GROWTH AND SATURATION OF EPITAXIAL HAZE IN A DETECTOR BAND

Random deposition roughens a growing surface, and a smoothing rate Kq⁴ removes the roughness again. A haze collector receives light from a limited band of lateral wavevectors q₁ < q < q₂. This appendix derives the height variance σ²(t) in that band, its early growth and late plateau, and the haze that it produces at normal incidence.

A. Premises and conventions

The surface height h(x,t) is measured from its mean, which rises at the constant growth rate R. Here x is the position in the plane. The surface is periodic on a square of area A, which later tends to infinity. The premises of the growth model are these.

(1) Deposition events are independent and have a uniform rate per area. Each adds the volume Ω within a region much smaller than 1/q₂.

(2) Between events every height mode decays at the rate Kq⁴, where q = |q| and K > 0 is constant and has the dimension length⁴/time.

(3) Deposition is the sole source of noise, and the surface is flat at t = 0.

The Fourier convention is

h(x,t) = Σ_q h_q(t) exp(iq·x),  h_q = (1/A) ∫ h exp(−iq·x) d²x.

The power spectrum is S(q,t) = A⟨|h_q|²⟩, where the brackets denote the ensemble mean. The allowed wavevectors have density A/(2π)², so as A → ∞ the sum Σ_q becomes A ∫ d²q/(2π)². The variance carried by the annulus q₁ < q < q₂ is therefore

σ² = Σ_band ⟨|h_q|²⟩ = ∫_band S d²q/(2π)² = (1/2π) ∫ from q₁ to q₂ of S(q,t) q dq.  (1)

B. Strength of the deposition noise

The volume grown per area and time is R, and one event supplies Ω. The event rate per area is therefore R/Ω. An event at position x_j changes h_q by (Ω/A) exp(−iq·x_j), since qx varies negligibly over the event's small region by premise (1).

For q ≠ 0 and a uniformly distributed x_j, the mean of exp(−iq·x_j) is zero. The mean change of h_q vanishes, and so do the cross terms between different events. What remains in the mean square is the number of events times the square of one contribution. During dt the expected number is AR dt/Ω, so the random change dW_q obeys

⟨|dW_q|²⟩ = (AR dt/Ω)(Ω²/A²) = ΩR dt/A.  (2)

The volume Ω belongs to an independent event, which need not be a single atom. Let one Si₂H₆ molecule deposit both of its Si atoms, each of volume Ω_a, at a separation s. The event rate per area is then R/(2Ω_a), and the squared amplitude of the pair is

Ω_a² |1 + exp(−iq·s)|² = 2Ω_a² (1 + cos q·s).

Their product replaces ΩR in equation (2) by

Ω_a R (1 + cos q·s).  (3)

For q₂|s| ≪ 1 this tends to 2Ω_a R throughout the band. The event volume for disilane under premise (1) is thus Ω = 2Ω_a. Two atoms that land close together act as one larger particle at long wavelengths.

C. Spectrum at any time

Premise (2) and the random increments give

dh_q = −Kq⁴ h_q dt + dW_q.

An increment made at time t′ has decayed by the factor exp[−Kq⁴(t − t′)] at time t. With the flat initial surface,

h_q(t) = ∫ from 0 to t of exp[−Kq⁴(t − t′)] dW_q(t′).

Increments at different times are independent, so their mean squares add. Equation (2) then gives

S(q,t) = ΩR ∫ from 0 to t of exp[−2Kq⁴(t − t′)] dt′
 = ΩR [1 − exp(−2Kq⁴t)]/(2Kq⁴).  (4)

The factor 2 in the exponent comes from squaring the amplitude. The height mode decays at Kq⁴, while its power approaches the stationary value at 2Kq⁴.

D. The two limiting laws and their bounds

Write ξ = 2Kq⁴t. For ξ ≥ 0,

1 − exp(−ξ) = ∫ from 0 to ξ of exp(−v) dv.

The integrand satisfies 1 − v ≤ exp(−v) ≤ 1. Integration gives

ξ − ξ²/2 ≤ 1 − exp(−ξ) ≤ ξ.  (5)

Early law. Inserting (5) into (4) yields

ΩRt (1 − Kq⁴t) ≤ S(q,t) ≤ ΩRt.

When Kq₂⁴t ≪ 1, every mode in the band has S ≈ ΩRt. Equation (1) becomes

σ²_early = (ΩRt/2π) ∫ from q₁ to q₂ of q dq
 = ΩRt (q₂² − q₁²)/(4π).  (6)

Because Kq⁴t is largest at q₂, the full variance obeys

1 − Kq₂⁴t ≤ σ²/σ²_early ≤ 1.  (7)

Late law. When 2Kq₁⁴t ≫ 1, the exponential in (4) is small even for the slowest mode in the band. The stationary spectrum is ΩR/(2Kq⁴), and

σ²_late = (ΩR/4πK) ∫ from q₁ to q₂ of q⁻³ dq
 = ΩR (q₁⁻² − q₂⁻²)/(8πK).  (8)

Since exp(−2Kq⁴t) is largest at q₁,

1 − exp(−2Kq₁⁴t) ≤ σ²/σ²_late ≤ 1.  (9)

The early condition is set by the fastest mode, and the late condition by the slowest.

E. The variance between the limits

Put u = q² and a = 2Kt. Then q dq = du/2, and equations (1) and (4) give

σ² = (ΩR/8πK) ∫ from q₁² to q₂² of [1 − exp(−au²)]/u² du.

Integrating by parts, with 1/u² = −d(1/u)/du, gives

∫ [1 − exp(−au²)]/u² du = −[1 − exp(−au²)]/u + 2a ∫ exp(−au²) du.

The last integral is √π erf(√a u)/(2√a), apart from a constant. An antiderivative is therefore

G(u) = √(πa) erf(√a u) − [1 − exp(−au²)]/u,

and the variance at every time is

σ²(t) = (ΩR/8πK) [G(q₂²) − G(q₁²)],  a = 2Kt.  (10)

The lines (6) and (8) cross at the time t× for which

t× (q₂² − q₁²)/(4π) = (q₁⁻² − q₂⁻²)/(8πK).

The right side contains q₁⁻² − q₂⁻² = (q₂² − q₁²)/(q₁²q₂²). Cancelling the common difference leaves

t× = 1/(2Kq₁²q₂²).  (11)

Thus t× is the plateau divided by the initial slope. Any constant factor that converts variance to signal cancels in this quotient. If the premises hold and the band edges are known, the quotient determines K without a value for Ω, R or the optical gain.

F. From height to reflected field

Light of vacuum wavelength λ arrives from a vacuum or gas of refractive index 1 along the surface normal, and k = 2π/λ. The optical premises are these.

(4) Layer and substrate have equal optical constants, so the upper surface alone reflects.

(5) Surface slopes and scattering angles are small. Each surface element then reflects as a flat mirror at its local height, with the same amplitude r₀.

(6) The collector accepts all azimuths between the polar angles θ₁ and θ₂ and excludes the specular beam.

With the time factor exp(−iωt), the incident wave is exp(−ikz). At a mirror raised to z = h it has the phase −kh. The reflected wave must have the form r₀ exp(−ikh) exp[ik(z − h)]. Referred to z = 0, its amplitude is

U(x) = r₀ exp[−2ikh(x)].  (12)

The factor 2 is the sum of the shortened paths before and after reflection. For small phase 2kh,

U = r₀ [1 − 2ikh + O(k²h²)].

A Fourier component q ≠ 0 therefore has U_q = −2ik r₀ h_q to first order. It leaves as a plane wave whose wavevector along the surface is q. Since the full wavevector has length k,

q = k sin θ,  q₁ = (2π/λ) sin θ₁,  q₂ = (2π/λ) sin θ₂.  (13)

Define the haze H as the power in the collector divided by the incident power, and R_s as the corresponding specular fraction. The power of a component through the surface plane is |U_q|² cos θ relative to the incident wave. Premise (5) sets cos θ to 1. Summing over the band gives

H = 4k² |r₀|² Σ_band ⟨|h_q|²⟩ = 4k² |r₀|² σ².

To the same order R_s = |r₀|², and with 2k = 4π/λ

H/R_s = (4π/λ)² σ²(t).  (14)

The variance in (14) is that of the collector's band. In the field model (12), retaining cos θ multiplies the result by a number between cos θ₂ and 1.

G. Control of the small-phase expansion

The collector selects a band, but the phase in (12) contains heights of all wavelengths. The small quantity is therefore g = 4k²σ_T², where σ_T² is the variance over all q. Letting q₁ → 0 and q₂ → ∞ in (10), the error function tends to 1 at the upper end and G tends to 0 at the lower end. Hence

σ_T² = (ΩR/8πK) √(2πKt) = (ΩR/4) √[t/(2πK)].  (15)

A finite deposition region multiplies the noise at each q by a factor of at most 1, so (15) is then an upper bound.

For the higher terms, let the heights also be jointly Gaussian, with correlation C(x) = ⟨h(x)h(0)⟩. The Gaussian average of the phase difference is

⟨exp{−2ik[h(x) − h(0)]}⟩ = exp[−g + 4k²C(x)].

The specular power fraction tends to |r₀|² exp(−g) as A → ∞. The scattered spectrum for q ≠ 0, divided by this fraction, is

B(q) = ∫ {exp[4k²C(x)] − 1} exp(−iq·x) d²x.

Expanding the exponential gives first 4k²S(q), which is equation (14). The term of order n is the n-fold convolution of 4k²S, divided by n!. Each such spectrum is nonnegative, has integral g over d²q/(2π)², and is at most 4k²ΩRt. An n-fold convolution is therefore at most 4k²ΩRt gⁿ⁻¹. Summing from n = 2,

0 ≤ B(q) − 4k²S(q) ≤ 4k²ΩRt Σ gⁿ⁻¹/n! ≤ 4k²ΩRt (g/2) exp(g).

The last step uses n! ≥ 2(n − 2)!. Equation (4) gives ΩRt/S = ξ/[1 − exp(−ξ)], which increases with ξ because its reciprocal is the mean of exp(−v) over 0 < v < ξ. With ξ₂ = 2Kq₂⁴t, the relative excess over (14) is at most

δ = (g/2) exp(g) ξ₂/[1 − exp(−ξ₂)].  (16)

This bound increases with t, because g and ξ₂ do.

H. Result in collector angles

Combining (14) with (6), (8) and (13) gives

early: H/R_s = 2(2π)³ ΩRt (sin²θ₂ − sin²θ₁)/λ⁴,  (17)

late: H/R_s = [ΩR/(2πK)] (1/sin²θ₁ − 1/sin²θ₂).  (18)

At fixed angles the early signal varies as λ⁻⁴, whereas the plateau does not depend on λ. A shorter wavelength selects larger q, where the stationary roughness is smaller. In (18) this decrease cancels the increased optical phase. The crossover time (11) varies as λ⁴, so the shorter wavelength reaches its plateau sooner.

I. Numerical illustration

Consider a model Si layer grown from Si₂H₆ at 500 °C, with R = 0.1 nm/s. It is inspected at normal incidence with λ = 266 nm. The narrow annular collector extends from θ₁ = 10° to θ₂ = 12°.

The volume per Si atom is assumed to be Ω_a = 0.02 nm³. Both atoms of a molecule are assumed to be incorporated close together in the sense of premise (1), which gives Ω = 0.040 nm³. The smoothing coefficient at the growth temperature is assumed to be K = 1.0 × 10⁷ nm⁴/s. The resulting haze belongs to this model.

Equation (13) gives the band edges

q₁ = 0.00410 nm⁻¹,  q₂ = 0.00491 nm⁻¹.

The corresponding surface periods 2π/q are 1530 nm and 1280 nm. From (11), the crossover time is t× = 123 s, at a grown thickness Rt× = 12.3 nm.

Equations (10) and (14) give the following values.

At t = 10 s:
σ² = 2.23 × 10⁻⁸ nm²,  H/R_s = 4.97 × 10⁻¹¹.

At t = t×:
σ² = 1.79 × 10⁻⁷ nm²,  H/R_s = 3.99 × 10⁻¹⁰.

At t = 1000 s:
σ² = 2.86 × 10⁻⁷ nm²,  H/R_s = 6.38 × 10⁻¹⁰.

At the first time the early law (6) gives 2.32 × 10⁻⁸ nm². Here Kq₂⁴t = 0.0582, which by (7) bounds the relative shortfall of the full variance. At the last time the late law (8) gives 2.86 × 10⁻⁷ nm². The bound (9) on the remaining relative shortfall is exp(−2Kq₁⁴t) = 0.00348. At t× the variance has reached the fraction 0.624 of its plateau.

How does the band variance pass from its early growth to its plateau? The full variance (10) is plotted against time together with the early law (6) and the late law (8), with λ = 266 nm, θ₁ = 10°, θ₂ = 12°, R = 0.1 nm/s, Ω = 0.040 nm³ and K = 1.0 × 10⁷ nm⁴/s held fixed. It follows the early line at first, passes below the crossing of the two laws at t×, and then joins the plateau.

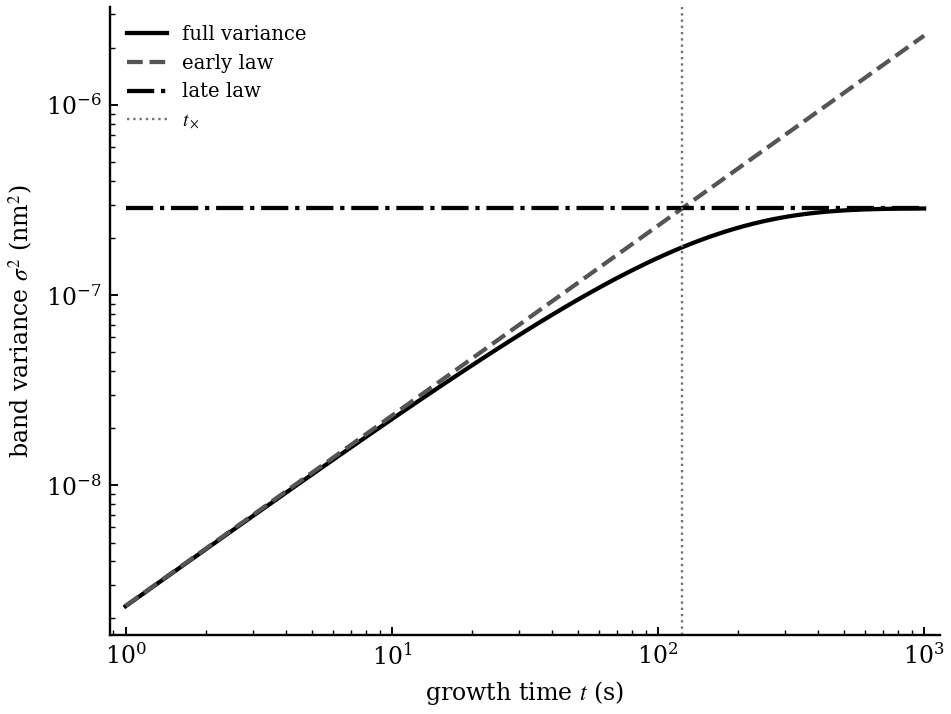

The small-phase premise can be tested at the last time. Equation (15) gives g = 8.90 × 10⁻⁹, and (16) gives δ = 5.2 × 10⁻⁸. The bound also covers the two earlier times. The obliquity factor in the field model lies between 0.978 and 1.

The plateau signal of the model is therefore

H/R_s = (4π/λ)² ΩR (q₁⁻² − q₂⁻²)/(8πK) = 6.39 × 10⁻¹⁰.